## Punch-through limit on the p-base charge and channel length

In the off state of an n-channel MOSFET the acceptors of the p-base have two tasks. They terminate the field of the drift layer, and they sustain the barrier that holds electrons in the source. Punch-through, or reach-through to the source, is defined here as the vanishing of that barrier. We locate it first for a single sheet of acceptors and then for an arbitrary doping profile.

### Premises and conventions

Consider a one-dimensional stack with an n⁺ source at $x<0$, a base at $0<x<L$, a drift layer of thickness $W$ and uniform donor density $N_D$, and an n⁺ drain beyond it. The channel is taken to run along $x$ through the base, so that $L$ is also the channel length. Source and drain are ideal conductors at potentials $\psi=0$ and $\psi=V_{DS}$. The permittivity $\varepsilon_s$ is uniform, the dopants are fully ionised, and the depletion approximation is used. The model contains no gate charge, transverse field, injected electrons or impact ionisation.

A contact ties the base to the source. Wherever holes remain, the potential is therefore $-V_b$, with $V_b$ the built-in voltage, and wherever $\psi>-V_b$ there are no holes. With $q$ the elementary charge, an electron leaving the source faces an energy barrier $q\Phi$, where $\Phi=-\min\psi$.

We count the field $F=d\psi/dx$ as positive when it points toward the source, so Poisson's equation reads $\varepsilon_s\,dF/dx=-\rho$. The field rises through the acceptors and falls through the donors, and its peak is the junction value $E_m=F(L)$. For $E_m\ge qN_DW/\varepsilon_s$, which we assume throughout, the drift layer is fully depleted and carries the voltage

$$
V_{\rm dr}=E_mW-\frac{qN_DW^2}{2\varepsilon_s}. \tag{1}
$$

Let $Q$ be the number of acceptors per unit area of the base, and define

$$
Q_c=\frac{\varepsilon_sE_m}{q}. \tag{2}
$$

### The one-sheet model

Place all the acceptors in one plane $x=a$ inside the base, together with $p\ge0$ holes per unit area. The field is $E_m$ between the sheet and the junction. By Gauss's law it is $E_m-q(Q-p)/\varepsilon_s$ between the source and the sheet, so

$$
\psi(a)=-\frac{qa}{\varepsilon_s}\,(Q-p-Q_c). \tag{3}
$$

As $E_m$ rises, the sheet passes through three regimes.

1. While holes remain, $\psi(a)=-V_b$ and $p=Q-Q_c-\varepsilon_sV_b/(qa)$. The rising field removes holes and leaves the barrier unchanged.
2. Once $p=0$, the barrier is $\Phi_{\rm sh}=(qa/\varepsilon_s)(Q-Q_c)$, which falls linearly with $E_m$.
3. For $Q_c\ge Q$ the field is nowhere negative, $\psi$ has its minimum at the source, and $\Phi=0$.

A barrier thus exists if and only if $Q>Q_c$, and its height is then $\min(V_b,\Phi_{\rm sh})$. The threshold contains neither $a$ nor $N_D$ nor $W$.

The terminal voltage is $V_{DS}=\psi(a)+E_m(L-a)+V_{\rm dr}$. For $p=0$, Eq. (3) gives $E_m=\psi(a)/a+qQ/\varepsilon_s$. Inserting this and Eq. (1), we find

$$
\psi(a)=\frac{a}{L+W}\,(V_{DS}-V_{PT}),\qquad
V_{PT}=\frac{q}{\varepsilon_s}\left[Q\,(W+L-a)-\frac{N_DW^2}{2}\right]. \tag{4}
$$

The barrier vanishes at the punch-through voltage $V_{PT}$. Full depletion of the drift layer at this voltage requires $Q\ge N_DW$.

### An arbitrary profile

Now let the acceptors have any density $N_A(x)>0$, with integral $Q$ and centroid $\bar x=Q^{-1}\int_0^L xN_A\,dx$. In a base without holes,

$$
F(x)=E_m-\frac{q}{\varepsilon_s}\int_x^L N_A(x')\,dx'. \tag{5}
$$

This function increases with $x$ from $F(0)=(q/\varepsilon_s)(Q_c-Q)$. The potential dips below that of the source if and only if $F(0)<0$. Holes can be present only where the dip has reached $-V_b$, so the general condition for a barrier is

$$
\boxed{\;\int_0^L N_A\,dx>\frac{\varepsilon_sE_m}{q}\;} \tag{6}
$$

At a given junction field it is independent of the drift-layer doping. At a given voltage, that doping enters through $E_m$ by Eq. (1).

At threshold $F(0)=0$ and $E_m=qQ/\varepsilon_s$, and integration of Eq. (5) gives $\psi(L)=(qQ/\varepsilon_s)(L-\bar x)$. Adding Eq. (1) reproduces $V_{PT}$ of Eq. (4) with $a=\bar x$. A sheet at the centroid therefore gives both the threshold field and the punch-through voltage of any profile exactly.

The barrier height does depend on the profile. For $Q>Q_c$ the field vanishes at the point $x_0$ defined by $\int_{x_0}^L N_A\,dx=Q_c$. Integrating Eq. (5) from $0$ to $x_0$ and exchanging the order of integration gives the depth of the potential minimum without holes:

$$
\Phi_0=\frac{q}{\varepsilon_s}\int_0^{x_0}xN_A(x)\,dx. \tag{7}
$$

If $\Phi_0>V_b$, holes fill a neutral layer that ends at $x_0$ and pin the minimum at $-V_b$. Hence $\Phi=\min(V_b,\Phi_0)$.

Equation (7) equals $(q/\varepsilon_s)(Q-Q_c)$ times the centroid of the acceptors in $0<x<x_0$. These lie nearer to the source than the remaining ones, so their centroid is smaller than $\bar x$. It follows that $\Phi_0<\Phi_{\rm sh}$ for a sheet at $a=\bar x$.

### The uniform base and its length

For constant $N_A$ the junction field depletes a thickness

$$
x_p=L-x_0=\frac{\varepsilon_sE_m}{qN_A},
$$

and Eq. (6) becomes $N_AL>\varepsilon_sE_m/q$, or $L>x_p$. Define the charge margin $m>0$ by $Q=(1+m)Q_c$. Then $L=(1+m)x_p$ and $x_0=mx_p$. With the comparison sheet at $a=L/2$,

$$
\Phi_0=\frac{qN_Ax_0^2}{2\varepsilon_s}=\frac{m^2}{2(1+m)}\,E_mL,\qquad
\Phi_{\rm sh}=\frac{m}{2}\,E_mL. \tag{8}
$$

Both vanish at $m=0$, the first quadratically and the second linearly, and their ratio is $m/(1+m)$. The uniform base keeps its full barrier when $\Phi_0\ge V_b$, that is, when

$$
L\ge L_*=\frac{2(1+m)\,V_b}{m^2E_m}. \tag{9}
$$

The potential rises by $E_mx_p/2$ between $x_0$ and the junction, so the terminal voltage is

$$
V_{DS}=V_{\rm dr}+\tfrac12E_mx_p-\Phi. \tag{10}
$$

For a given structure this increases with $E_m$, because the first two terms grow and $\Phi$ does not.

### A 3.3 kV SiC base

We design a model SiC base with a margin of 30 percent at the field for which the drift layer alone carries 3.3 kV. The assumed parameters are a relative permittivity of 10, $W$ = 30 µm and $N_D$ = 3 × 10¹⁵ cm⁻³. We also assume that the Fermi level lies at the conduction-band edge in the source and at the valence-band edge in the neutral base. Then $qV_b$ equals the band gap, for which we take the compiled 4H-SiC value of 3.26 eV (Deguchi 2016). The results below belong to this model.

Equation (1) gives $E_m$ = 1.91 MV/cm, above the 1.63 MV/cm needed to deplete the drift layer. The critical charge is $Q_c$ = 1.06 × 10¹³ cm⁻², and the design charge is $Q$ = 1.38 × 10¹³ cm⁻². The table distributes this charge over three assumed acceptor densities. Its barriers and $V_{DS}$ refer to the design field.

| $N_A$ (cm⁻³) | $x_p$ (nm) | $L$ (nm) | $\Phi_{\rm sh}$ (V) | $\Phi_0$ (V) | $\Phi$ (V) | $V_{DS}$ (V) | $V_{PT}$ (V) |
|---|---|---|---|---|---|---|---|
| 2 × 10¹⁷ | 529 | 688 | 19.7 | 4.56 | 3.26 | 3347 | 5108 |
| 5 × 10¹⁷ | 212 | 275 | 7.90 | 1.82 | 1.82 | 3318 | 5057 |
| 10¹⁸ | 106 | 138 | 3.95 | 0.911 | 0.911 | 3309 | 5040 |

In each row $V_{DS}$ exceeds 3.3 kV, so at that terminal voltage the field is below its design value and the margin is larger than specified. All three bases, and their one-sheet counterparts, punch through at the same junction field of 2.49 MV/cm.

Their barriers differ. The sheet model has $\Phi_{\rm sh}>V_b$ in every row and so predicts the full barrier, but $\Phi_0$ is just 0.231 times $\Phi_{\rm sh}$. Equation (9) gives $L_*$ = 492 nm, which corresponds to $N_A$ = 2.80 × 10¹⁷ cm⁻³. The first base is longer than $L_*$ and retains a neutral layer. The other two are fully depleted and have a reduced barrier. Raising $N_A$ at fixed $N_AL$ thus shortens the channel without changing the punch-through field, but below $L_*$ the barrier at the design field falls in proportion to $L$.

The barriers of all three bases reach zero at the same point, 2.49 MV/cm, when $\Phi$ is plotted against the junction field at the fixed charge $Q$ = 1.38 × 10¹³ cm⁻². They approach it quadratically, and the shorter the base, the lower the field at which its barrier drops below $V_b$ = 3.26 V. The sheet counterpart of the shortest base, drawn for comparison, keeps the full barrier beyond the design field and then falls linearly to the same point.

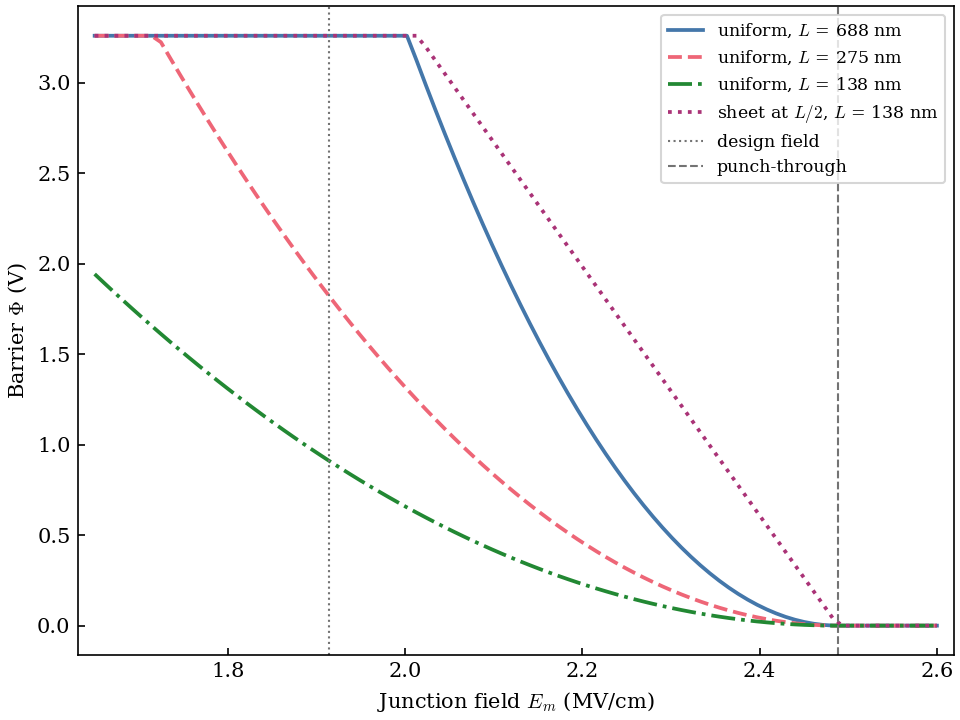

